# Response of the first diffraction minimum of calcium

**Premises.** Put $\hbar=c=1$. An electron of energy $E$, its mass neglected, scatters elastically through laboratory angle $\theta$ by one-photon exchange. The target, of mass $M$, starts at rest; neither particle is polarised. With $s=\sin(\theta/2)$, four-momentum conservation gives

$$E'=\frac{E}{1+2Es^2/M},\qquad Q^2=4EE's^2=2M(E-E').$$

For target spin ½ the Rosenbluth formula reads, with $\tau=Q^2/4M^2$,

$$\sigma\equiv\frac{d\sigma}{d\Omega}=\frac{\alpha^2\cos^2(\theta/2)}{4E^2s^4}\,\frac{E'}{E}\left[\frac{G_E^2+\tau G_M^2}{1+\tau}+2\tau G_M^2\tan^2\frac\theta2\right].$$

Here $G_E(0)=Z$, and $G_M(0)$ is the magnetic moment in units of $e/2M$. For spin 0 the bracket becomes $Z^2F^2$. A static target ($M\to\infty$) has $E'=E$.

**Model.** Take calcium as a spinless uniform sphere with $Z$ = 20, $M$ = 40 amu and assumed radius $R$ = 4.5 fm. Let $F$ be the Fourier transform of the normalised charge density at wave number $Q$:

$$F=\frac{3(\sin x-x\cos x)}{x^3}=1-\frac{Q^2\langle r^2\rangle}{6}+\dots,\qquad x=QR,\quad\langle r^2\rangle=\tfrac35R^2.$$

The first zero solves $\tan x_0=x_0$: $x_0$ = 4.493, so $Q_0=x_0/R$ = 197 MeV. Its angle follows from

$$\sin^2\frac{\theta_0}{2}=\frac{Q_0^2}{4E\,(E-Q_0^2/2M)}.$$

At $E$ = 400 MeV, $\theta_0$ = 28.54°. A detector at $\theta_1$ = 20° sees $\sigma$ = 0.122 fm²/sr.

**Question.** Raise $R$, $E$, $M$ or $Z$, one at a time, by $\delta$ = 5%. How do $\theta_0$ and $\sigma(\theta_1)$ respond? What if the target has spin ½?

**Reasoning.** Define the recoil fraction $\rho=1-E'/E$. The kinematics give

$$d\ln x=D+\tfrac12(1-\rho)\cot\frac\theta2\,d\theta,\qquad D=d\ln R+\left(1-\frac\rho2\right)d\ln E+\frac\rho2\,d\ln M.$$

The minimum keeps $x=x_0$, so

$$d\theta_0=-\frac{2\tan(\theta_0/2)}{1-\rho}\,D,$$

with $\rho$ = 0.00130. At fixed angle,

$$d\ln\sigma=2\,d\ln Z-2\,d\ln E+\rho\,(d\ln M-d\ln E)-gD,$$

$$g=-2\frac{d\ln|F|}{d\ln x}=6-\frac{2x^2\sin x}{\sin x-x\cos x}.$$

At $\theta_1$, $\rho$ = 6.47 × 10⁻⁴ and $g$ = 6.16.

- **Radius.** A larger sphere reaches $x_0$ at smaller $Q$. The minimum moves forward, and $\ln\sigma$ falls by $g\delta$.
- **Energy.** $Q_0$ is unchanged but reached at a smaller angle; the shift is $1-\rho/2$ times that for the radius. The factor $1/E^2$ makes $\sigma$ fall further.
- **Mass.** Less recoil raises $Q$ at fixed angle. The minimum moves forward by $\rho/2$ times the radius shift. In $\ln\sigma$, the recoil factor gains $\rho\delta$ and the form factor loses $g\rho\delta/2$; since $g>2$, $\sigma$ falls.
- **Charge.** $Z$ does not enter $x$. The minimum stays, and $\ln\sigma$ rises by $2\delta$.

**Calculation.** "Linear" sets the logarithmic differential to $\delta$; "full" re-evaluates $\theta_0$ and $\sigma$.

| Raised | $\Delta\theta_0$, linear (°) | $\Delta\theta_0$, full (°) | $\Delta\ln\sigma$, linear | $\Delta\ln\sigma$, full |
|---|---|---|---|---|
| $R$ | −1.459 | −1.387 | −0.308 | −0.327 |
| $E$ | −1.458 | −1.386 | −0.408 | −0.425 |
| $M$ | −9.50 × 10⁻⁴ | −9.05 × 10⁻⁴ | −6.73 × 10⁻⁵ | −6.41 × 10⁻⁵ |
| $Z$ | 0 | 0 | 0.100 | 0.0976 |

Each nonzero prediction has the right sign and lies within a tenth of the full value.

**Spin ½.** Keep $G_E=ZF$. Assume a moment of $\mu$ = 1 nuclear magneton with the shell form factor $G_M=\mu(M/m_p)\sin x/x$, where $m_p$ is the proton mass. At $\theta_0$, $G_E$ vanishes while the magnetic terms are positive, so the zero fills. Since $\sin x_0/x_0=\cos x_0$,

$$\tau G_M^2=\left(\frac{\mu Q_0\cos x_0}{2m_p}\right)^2,$$

which equals 5.20 × 10⁻⁴, independent of $M$. The bracket becomes 5.88 × 10⁻⁴, and the model's $\sigma(\theta_0)$ rises from zero to 4.84 × 10⁻⁷ fm²/sr.

The cross section $\sigma$ is plotted against angle near the first minimum, for both spins at $E$ = 400 MeV and $R$ = 4.5 fm, and for spin 0 with $R$ or $E$ raised by 5%. Either increase moves the zero forward by almost the same angle, about 1.4°. The magnetic moment leaves the minimum near $\theta_0$ but gives it a finite depth, whereas the spin-0 curves fall to exact zeros, which the logarithmic axis cannot show.

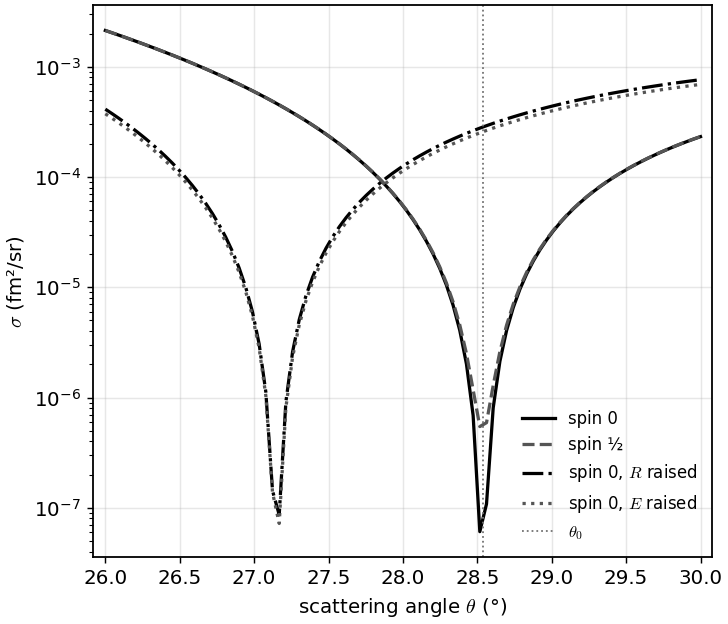

